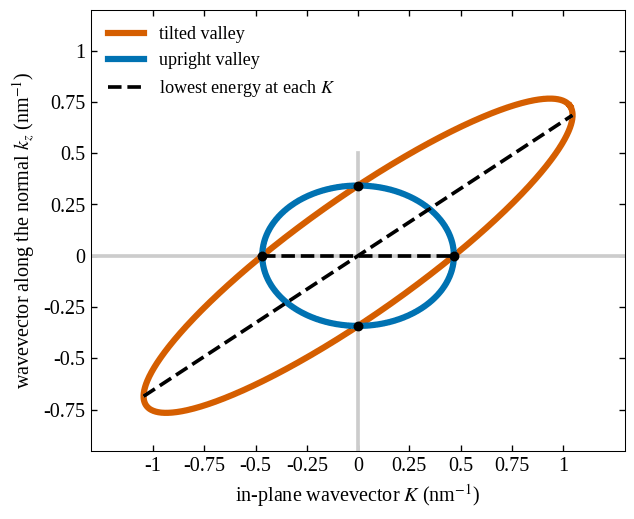

Each closed curve joins bulk states of equal energy, here 38.1 meV above the bottom of a parabolic valley. The orange valley is a model with round, germanium-like masses in a (001) film; the blue one is constructed for comparison. From these contours you can estimate the mass with which a confined electron moves along $K$.

**1. Decide which wavevector survives.** The film conserves $K$, but its walls mix values of $k_z$. With one mass tensor wherever the electron goes, the in-plane energy added to each confinement level is the bulk energy minimized over $k_z$ at fixed $K$. The dashed lines mark those minima.

**2. Find the edge that matters.** Follow each dashed line to its right-hand end. The contour is vertical there: a small change in $k_z$ costs no energy to first order. Call the horizontal coordinate of this point $K_{\max}$.

**3. Convert it to a mass.** For a parabolic band,

$$m_K=\frac{\hbar^2K_{\max}^2}{2E}.$$

With $\hbar^2/2m_0=0.0381$ eV nm², where $m_0$ is the free-electron mass, the chosen energy makes $m_K/m_0$ equal to $K_{\max}^2$ in nm⁻². Blue ends near 0.47 nm⁻¹, so its mass is about $0.22\,m_0$. Now read the orange end and square it. You should get slightly more than one free-electron mass.

**4. Use the shared points.** On the vertical axis, both contours pass through the same two dots. This intercept fixes the mass for confinement, so films of equal thickness with hard walls give both valleys the same ladder of levels. The dots on the horizontal axis coincide too, yet the in-plane masses differ about fivefold: a cut at $k_z=0$ can't reveal the difference.

**5. Go one step further.** Let both valleys have the same mass perpendicular to the drawn plane. The density of states per subband then scales as $\sqrt{m_K}$, hence as $K_{\max}$ itself. Divide your orange reading by the blue one: that ratio tells you how many times more states the tilted valley offers in each subband.